SOLUTION KEY: MEAN THICKNESS AT FIRST CONTACT OF SPHERICAL-CAP ISLANDS

PROBLEM

During atomic layer deposition a film starts as separate islands on a planar substrate. The islands are equal spherical caps of contact angle θ, with 0 < θ ≤ π/2, centred on a square lattice of spacing a. Show that neighbouring caps first touch when the mean thickness of the deposit is

h_c = π a (2 − 3 cos θ + cos³θ) / (24 sin³θ),

and that this becomes π a/12 for hemispheres. Derive the dependence on θ, the substrate coverage at contact and the dependence on the density of islands. Evaluate h_c for a model of Ru caps on TiN.

PREMISES AND CONVENTIONS

P1. The substrate surface is the plane z = 0, and the deposit lies above it.

P2. The island centres project onto the points (i a, j a) of an infinite square lattice, where i and j are integers. Each lattice point carries one island.

P3. At every stage all islands are congruent spherical caps. Their size grows continuously from zero, while θ stays constant.

P4. There is no deposit between the caps.

The contact angle θ is measured through the deposit, between the substrate plane and the tangent plane of the cap at its edge. Angles in formulas are in radians.

The mean thickness h is the volume of deposit divided by the substrate area, covered and bare area together. It is therefore the thickness of a flat layer that holds the same volume on the same area.

First contact is the stage at which two caps, each taken with its boundary, share a point for the first time. Quantities at this stage carry the index c.

PART (a): GEOMETRY OF ONE CAP (3 marks)

Let R be the radius of the sphere to which the cap belongs, r the radius of the circular base and H the height of the cap at its centre.

Draw the radius of the sphere from its centre to a point on the edge of the base. It is perpendicular to the tangent plane there. The tangent plane is inclined at θ to the substrate, so this radius is inclined at θ to the substrate normal. Its horizontal and vertical components are R sin θ and R cos θ. Hence

r = R sin θ,

and the centre of the sphere lies at z = −R cos θ. For θ < π/2 the centre is below the substrate surface, and for θ = π/2 it is in the surface.

The top of the sphere is a distance R above its centre, so

H = R − R cos θ = R (1 − cos θ).

Dividing the height by the base radius gives

H/r = (1 − cos θ)/sin θ.

With 1 − cos θ = 2 sin²(θ/2) and sin θ = 2 sin(θ/2) cos(θ/2), this is

H/r = tan(θ/2).

The abbreviation t = tan(θ/2) is used below. The condition 0 < θ ≤ π/2 is the same as 0 < t ≤ 1.

PART (b): CONDITION FOR FIRST CONTACT (4 marks)

Cut a cap by a horizontal plane at height z, with 0 ≤ z ≤ H. The cut is a disc. Its plane is a distance z + R cos θ above the centre of the sphere, so Pythagoras' theorem gives the radius ρ(z) of the disc:

ρ(z)² = R² − (z + R cos θ)².

Subtract r² = R² sin²θ = R² − R² cos²θ:

ρ(z)² − r² = −z² − 2 z R cos θ = −z (z + 2 R cos θ).

For θ ≤ π/2 we have cos θ ≥ 0. The right side is then negative for every z > 0, and

ρ(z) < r for 0 < z ≤ H.

The base is thus the widest section of the cap. This is the step that uses the upper limit on θ.

Now take two caps whose centres are a horizontal distance d apart. A shared point has one height z, and it must belong to the discs of both caps at that height. Two discs of equal radius ρ(z) with centres d apart share a point if and only if 2ρ(z) ≥ d. Since ρ(z) is largest at z = 0, the two caps share a point if and only if

2r ≥ d.

It remains to find the smallest d. Two different lattice points are separated by

d = a √(i² + j²),

with integers i and j that are not both zero. Then i² + j² ≥ 1, so d ≥ a. Equality holds for the four nearest neighbours.

As r grows continuously from zero, the condition 2r ≥ d is first met for d = a, at

r_c = a/2.

The shared points lie on the substrate, midway between nearest neighbours. At a height z > 0 a gap a − 2ρ(z) > 0 remains between them. Diagonal neighbours are still separated at their bases by √2 a − a > 0.

With r = R sin θ, the radius of the sphere at first contact is

R_c = a/(2 sin θ).

PART (c): VOLUME OF ONE CAP (3 marks)

The volume is the integral of the area of the horizontal discs:

V = π ∫ ρ(z)² dz, from z = 0 to z = R(1 − cos θ).

Substitute u = z + R cos θ, so that du = dz. The lower limit becomes R cos θ and the upper limit becomes R:

V = π ∫ (R² − u²) du, from u = R cos θ to u = R.

An antiderivative of the integrand is R² u − u³/3. At the upper limit it equals 2R³/3. At the lower limit it equals R³ cos θ − R³ cos³θ/3. The difference is

V = π (2R³/3 − R³ cos θ + R³ cos³θ/3)

V = (π R³/3) (2 − 3 cos θ + cos³θ).

Replace R by r/sin θ to express the volume through the base radius:

V = π r³ (2 − 3 cos θ + cos³θ) / (3 sin³θ).

At fixed θ the volume is proportional to r³, because the cap keeps its shape.

PART (d): MEAN THICKNESS AT FIRST CONTACT (3 marks)

Divide the substrate into squares of side a, each centred on one lattice point. These squares cover the plane without overlap, apart from shared edges.

By part (b), no section of a cap is wider than its base. The vertical projection of the cap is therefore its base disc. Up to and including first contact r ≤ a/2, so this disc fits into its square. Each square then carries the whole of one cap and no part of another.

The volume per area is the same for every square. The mean over the lattice is therefore the value for one square:

h = V/a² = π r³ (2 − 3 cos θ + cos³θ) / (3 a² sin³θ), for r ≤ a/2.

At first contact r³ = a³/8. Inserting this gives

h_c = π (a³/8) (2 − 3 cos θ + cos³θ) / (3 a² sin³θ),

h_c = π a (2 − 3 cos θ + cos³θ) / (24 sin³θ).

This is the required result.

For hemispheres θ = π/2, so cos θ = 0 and sin θ = 1. The formula becomes

h_c = 2π a/24 = π a/12.

The same value follows from the volume of half a sphere of radius a/2, which is (2π/3)(a³/8) = π a³/12. Division by a² gives π a/12.

PART (e): CHECK BY AVERAGING THE LOCAL THICKNESS (3 marks)

The mean can also be found from vertical columns. Let q be the horizontal distance from the axis of a cap. The surface of the sphere above this point has the height

η(q) = √(R² − q²) − R cos θ, for 0 ≤ q ≤ r,

and the local thickness is zero in the rest of the square. A ring of radius q and width dq has the area 2π q dq. The mean thickness is therefore

h = (1/a²) ∫ 2π q [√(R² − q²) − R cos θ] dq, from q = 0 to q = r.

For the first term, the derivative of −(R² − q²)^(3/2)/3 is q √(R² − q²). At q = r we have R² − r² = R² cos²θ, whose positive root is R cos θ because cos θ ≥ 0. The first term thus contributes

(2π/3) (R³ − R³ cos³θ).

The second term contributes

−π R cos θ · r² = −π R³ cos θ sin²θ = −π R³ (cos θ − cos³θ).

Their sum is

(π R³/3) (2 − 2 cos³θ − 3 cos θ + 3 cos³θ) = (π R³/3) (2 − 3 cos θ + cos³θ).

This equals the volume V of part (c), so both ways of averaging give the same h_c.

PART (f): DEPENDENCE ON THE CONTACT ANGLE (4 marks)

The polynomial in cos θ has the factors

2 − 3 cos θ + cos³θ = (1 − cos θ)² (2 + cos θ).

To verify this, expand the right side: (1 − 2 cos θ + cos²θ)(2 + cos θ) = 2 − 3 cos θ + cos³θ, since the terms in cos²θ cancel.

By part (a), (1 − cos θ)/sin θ = t. Therefore

(2 − 3 cos θ + cos³θ)/sin³θ = t² (2 + cos θ)/sin θ.

The half-angle formulas are cos θ = (1 − t²)/(1 + t²) and sin θ = 2t/(1 + t²). They give

(2 + cos θ)/sin θ = (3 + t²)/(2t).

The result then takes the form

h_c = π a t (3 + t²)/48, with t = tan(θ/2).

Its derivative with respect to t at fixed a is

dh_c/dt = π a (3 + 3t²)/48 = π a (1 + t²)/16 > 0.

Since t increases with θ, the mean thickness at first contact increases with θ throughout 0 < θ ≤ π/2. Its largest value in this range is that of hemispheres:

0 < h_c ≤ π a/12.

For θ → 0 we have t/θ → 1/2 and t² → 0. Hence

h_c/(a θ) → π · (1/2) · 3/48 = π/32.

The leading term for small angles is h_c ≈ π a θ/32.

The plot below shows h_c/a, which depends only on the contact angle, together with its leading term πθ/32. The two curves start with the same slope, and the full result then rises increasingly above the straight line. For hemispheres it reaches 0.262, whereas the leading term gives only 0.154.

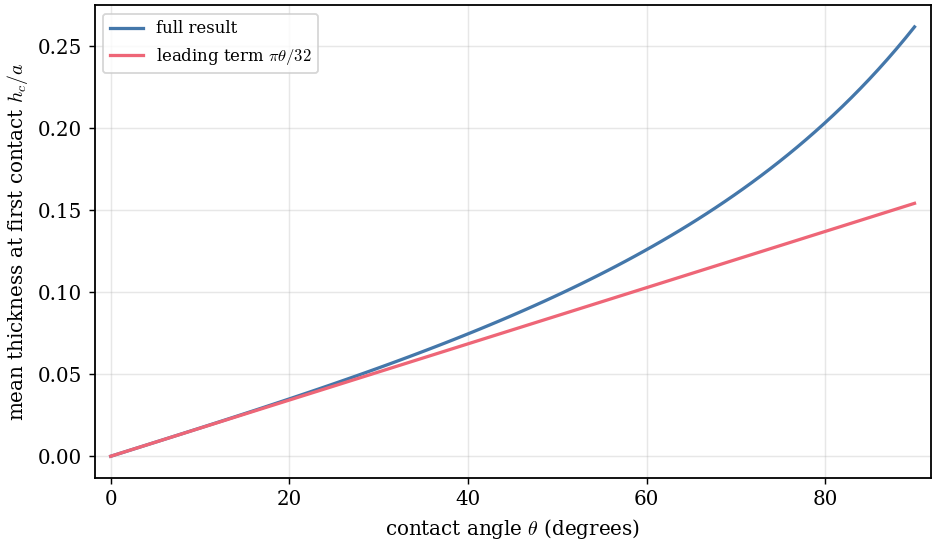

The height of the cap at contact is H_c = r_c t = a t/2. Its ratio to the mean thickness is

H_c/h_c = 24/[π (3 + t²)].

For 0 < t ≤ 1 this ratio is at least 6/π and less than 8/π. The islands at contact are thus higher than the mean thickness for every angle in the range.

PART (g): COVERAGE AND DENSITY OF ISLANDS (3 marks)

Let φ be the fraction of the substrate covered by the bases. Up to first contact the bases do not overlap, and

φ = π r²/a².

At r = a/2 this gives

φ_c = π/4.

The coverage at contact is independent of θ. The fraction 1 − π/4 of the substrate is still bare, so first contact precedes film closure.

By part (d), h is proportional to r³ at fixed a and θ. Since r = a/2 at h = h_c,

h/h_c = (2r/a)³, or 2r/a = (h/h_c)^(1/3).

Insert this into φ = (π/4)(2r/a)²:

φ = (π/4) (h/h_c)^(2/3), for 0 ≤ h ≤ h_c.

Each square of area a² carries one island. The number of islands per substrate area is therefore n = 1/a², and a = 1/√n. The result becomes

h_c = π t (3 + t²)/(48 √n).

At fixed contact angle, a fourfold density of islands halves the mean thickness at first contact.

PART (h): NUMERICAL ILLUSTRATION (2 marks)

Consider a model of Ru caps on planar TiN that satisfies P1 to P4. The spacing is a = 5 nm, and the contact angle is assumed to be 60°. The values below belong to this model.

The half-angle variable is t = tan(θ/2) = 0.5774. At first contact the base radius is r_c = a/2 = 2.50 nm, and the radius of the sphere is

R_c = a/(2 sin θ) = 2.887 nm.

The height of each cap is

H_c = a t/2 = 1.443 nm,

and its volume is

V_c = (π R_c³/3)(2 − 3 cos θ + cos³θ) = 15.74 nm³.

Each cap belongs to a substrate area a² = 25.0 nm². The mean thickness at first contact is therefore

h_c = V_c/a² = 0.630 nm.

For hemispheres with the same spacing, the mean thickness at first contact would be π a/12 = 1.31 nm. The model caps with the assumed angle touch at a smaller mean thickness, in agreement with part (f).